\section*{Flat-front law for a gas-loaded heat pipe}

A closed heat pipe holds $n$ moles of non-condensable gas. Its vapour has temperature $T_v$, and the gas collects at temperature $T_g<T_v$ at the condenser end. The length blocked by the gas is
\begin{equation}
L_b=\frac{nR_uT_g}{A_v\left[p_{\mathrm{sat}}(T_v)-p_{\mathrm{sat}}(T_g)\right]},
\label{eq:law}
\end{equation}
where $A_v$ is the cross-section of the vapour core, $R_u$ the molar gas constant and $p_{\mathrm{sat}}$ the saturation pressure of the working fluid. The comments below explain the short argument ``the gas is swept to the end, the pressures balance, the ideal gas law gives the length'', its premises and its use.

\paragraph{``Under the usual assumptions.''} These are the premises.
\begin{enumerate}
\item The state is steady, $A_v$ is constant, all quantities are uniform over a cross-section, and the total pressure $P$ is uniform along the core.
\item Gas and vapour form an ideal mixture. The gas counts as one species; it neither condenses, dissolves nor reacts.
\item The wick is wet along the whole pipe, and the vapour is in local equilibrium with its liquid, so its partial pressure is $p_{\mathrm{sat}}(T)$. This function increases strictly with $T$.
\item Heat conduction along the pipe, sensible heat and thermal diffusion are set to zero. The diffusivity $D$ of the gas in the vapour is taken to the limit zero at a fixed profile of vapour flow.
\item The condenser, of length $L_c$, loses the heat $G(T-T_s)$ per unit length to a sink at uniform temperature $T_s<T_v$, with constant $G>0$. No part of it is colder than $T_s$.
\end{enumerate}
The coordinate $z$ runs from the evaporator end, $z=0$, to the condenser end, $z=L_t$.

\paragraph{``The gas is swept to the end.''} Let $y$ be the mole fraction of gas, $c$ the total molar concentration and $u$ the molar-average velocity along $z$. The walls and end caps pass no gas, so in the steady state the axial gas flux is zero at every cross-section, even where vapour flows:
\begin{equation}
0=c\,u\,y-c\,D\,\frac{dy}{dz}.
\label{eq:flux}
\end{equation}
Division by $cDy$ and integration from $z$ to a point $z_1>z$ give
\begin{equation}
y(z)=y(z_1)\exp\left(-\int_z^{z_1}\frac{u}{D}\,dz'\right).
\label{eq:profile}
\end{equation}
The flow is nowhere directed backwards: the evaporator adds vapour, the adiabatic section keeps the molar flux $cu$ constant, and the condenser removes vapour. If $u\ge u_0>0$ on a stretch of length $d$ between $z$ and $z_1$, and $D_m$ is the largest diffusivity on that stretch, then $y(z_1)\le 1$ implies
\begin{equation}
y(z)\le \exp\left(-\frac{u_0d}{D_m}\right)\longrightarrow 0
\qquad (D_m\to 0).
\label{eq:bound}
\end{equation}
The gas therefore vanishes from every place that has flowing vapour downstream of it. In the condenser $cu$ does not increase with $z$, so once it has reached zero it stays zero. This divides the pipe at one front $z_f$: moving, gas-free vapour before it and a stagnant zone behind it. The stagnant zone has a positive length $L_b=L_t-z_f$ when $n>0$, because the gas concentration cannot exceed the finite value $P/(R_uT)$, and a zone of zero length would hold no gas.

\paragraph{``The gas is at $T_g$.''} This temperature follows from the heat balance. With $h$ the molar enthalpy of vaporisation, a slice of the condenser obeys
\begin{equation}
-hA_v\frac{d(cu)}{dz}=G(T-T_s).
\label{eq:heat}
\end{equation}
Behind the front $cu=0$ throughout, so the left side vanishes and $T=T_s$. Hence $T_g=T_s$: the blocked zone takes the temperature of the sink and rejects no heat. Before the front $y=0$, so the vapour pressure equals $P$. Since $p_{\mathrm{sat}}$ is strictly increasing, one temperature $T_v$ belongs to this pressure, and the active zone is isothermal.

\paragraph{``The pressures balance.''} The total pressure is the same on both sides of the front. Before it there is vapour alone; behind it there are gas, with partial pressure $p_g$, and the vapour of the wet wick at $T_g$:
\begin{equation}
p_{\mathrm{sat}}(T_v)=P=p_g+p_{\mathrm{sat}}(T_g).
\label{eq:balance}
\end{equation}
The partial pressure of the gas is thus
\begin{equation}
p_g=p_{\mathrm{sat}}(T_v)-p_{\mathrm{sat}}(T_g)\equiv\Delta p>0.
\label{eq:dp}
\end{equation}
Setting $p_g=P$ would ignore the vapour in the blocked zone and multiply the calculated length by $1-p_{\mathrm{sat}}(T_g)/p_{\mathrm{sat}}(T_v)$, which is less than one.

\paragraph{``The ideal gas law gives the length.''} All $n$ moles lie in the volume $A_vL_b$ at the uniform partial pressure $\Delta p$ and temperature $T_g$:
\begin{equation}
n=\int_{z_f}^{L_t}\frac{\Delta p}{R_uT_g}\,A_v\,dz
=\frac{\Delta p\,A_vL_b}{R_uT_g}.
\label{eq:count}
\end{equation}
Solving for $L_b$ gives \eqref{eq:law}. The temperature in the numerator is $T_g$ because the gas resides in the cold zone.

\paragraph{``The front lies in the condenser.''} This requires $L_b<L_c$, which by \eqref{eq:law} means
\begin{equation}
p_{\mathrm{sat}}(T_v)>p_{\mathrm{sat}}(T_g)+\frac{nR_uT_g}{A_vL_c}.
\label{eq:open}
\end{equation}
Equality defines the opening temperature $T_{\mathrm{open}}$, at which the active length $L_a=L_c-L_b$ is zero.

\paragraph{``The active condenser grows with $T_v$.''} Here $n$ and $T_g$ are held fixed. Differentiation of \eqref{eq:law} then gives
\begin{equation}
\frac{dL_a}{dT_v}=-\frac{dL_b}{dT_v}
=L_b\,\frac{p'_{\mathrm{sat}}(T_v)}{\Delta p}>0.
\label{eq:growth}
\end{equation}
If the sink temperature changes as well, the logarithmic differential of \eqref{eq:law} is
\begin{equation}
\frac{dL_b}{L_b}=\frac{dT_g}{T_g}
+\frac{p'_{\mathrm{sat}}(T_g)\,dT_g-p'_{\mathrm{sat}}(T_v)\,dT_v}{\Delta p}.
\label{eq:both}
\end{equation}
The active length then grows if and only if
\begin{equation}
p'_{\mathrm{sat}}(T_v)\,dT_v>
\left[p'_{\mathrm{sat}}(T_g)+\frac{\Delta p}{T_g}\right]dT_g .
\label{eq:condition}
\end{equation}
At a fixed sink temperature, integration of \eqref{eq:heat} over the active zone gives the rejected heat
\begin{equation}
Q=G\,L_a\,(T_v-T_s).
\label{eq:load}
\end{equation}
Both $L_a$ and $T_v-T_s$ increase with $T_v$, so $Q$ rises faster than in proportion to the temperature difference.

\paragraph{``$n$ is known.''} After a poor evacuation, $n$ follows from the state at sealing. Let the liquid fill the wick and leave the core volume $A_vL_t$ free, with air at partial pressure $p_0$ and temperature $T_0$. Then
\begin{equation}
n=\frac{p_0A_vL_t}{R_uT_0},
\qquad
L_b=L_t\,\frac{T_g}{T_0}\,\frac{p_0}{\Delta p}.
\label{eq:residual}
\end{equation}
The cross-section cancels from the blocked length.

\paragraph{``$p_{\mathrm{sat}}$ is known.''} For an ideal vapour whose liquid has negligible molar volume by assumption, the Clapeyron equation reads $dp_{\mathrm{sat}}/dT=h\,p_{\mathrm{sat}}/(R_uT^2)$. With constant $h$ and a reference point $(T_r,p_r)$ it integrates to
\begin{equation}
p_{\mathrm{sat}}(T)=p_r\exp\left[-\frac{h}{R_u}\left(\frac1T-\frac1{T_r}\right)\right].
\label{eq:psat}
\end{equation}
Inserting the pressure $p_{\mathrm{open}}$ on the right of \eqref{eq:open} and solving for the temperature gives
\begin{equation}
T_{\mathrm{open}}=\left[\frac1{T_r}-\frac{R_u}{h}\ln\frac{p_{\mathrm{open}}}{p_r}\right]^{-1}.
\label{eq:topen}
\end{equation}

\paragraph{Illustration: a model methanol pipe with residual air.} The working fluid is a model of methanol with the assumed values $h=$ 37~kJ/mol and $p_r=$ 100~kPa at $T_r=$ 340~K; the results are those of this model. The pipe has $L_t=$ 250~mm, $L_c=$ 80~mm and $A_v=$ 20~mm$^2$. It was sealed at 295~K with air at a partial pressure of 2~kPa, and its sink is at 300~K.

Equation \eqref{eq:residual} gives $n=$ 4.08~$\mu$mol, and \eqref{eq:psat} gives $p_{\mathrm{sat}}(T_g)=$ 17.5~kPa. The condenser opens at $T_{\mathrm{open}}=$ 306.4~K.

At $T_v=$ 320~K the saturation pressure is 44.1~kPa, so $\Delta p=$ 26.7~kPa. The air blocks $L_b=$ 19.1~mm and leaves $L_a=$ 60.9~mm active. Ignoring the vapour in the blocked zone would multiply this $L_b$ by 0.604.

At $T_v=$ 330~K the pressure difference is 49.8~kPa, the blocked length falls to 10.2~mm and the active length grows to 69.8~mm. By \eqref{eq:load} the rejected heat increases by a factor of 1.72, of which 1.50 comes from the larger temperature difference and 1.15 from the retreat of the air.

The blocked length falls steeply just above the opening temperature and then levels off. The figure shows $L_b$ from \eqref{eq:law} against $T_v$ for this pipe, with the sink held at 300 K and the amount of air at 4.08 $\mu$mol, together with the length obtained by setting $p_g=P$. Ignoring the vapour in the blocked zone gives too short a length throughout, and the error is largest near opening.

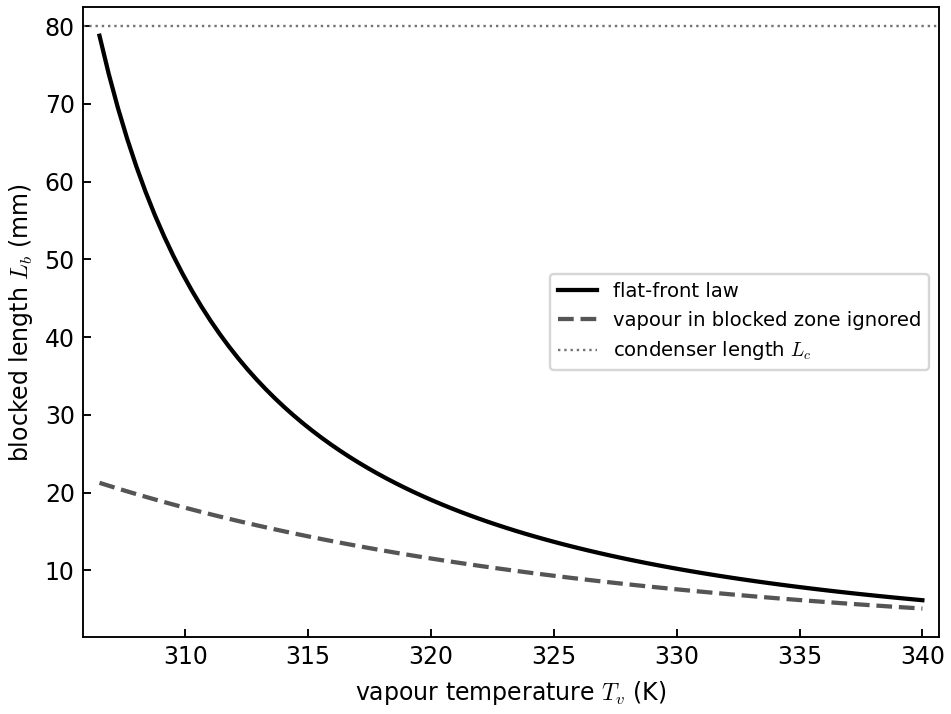

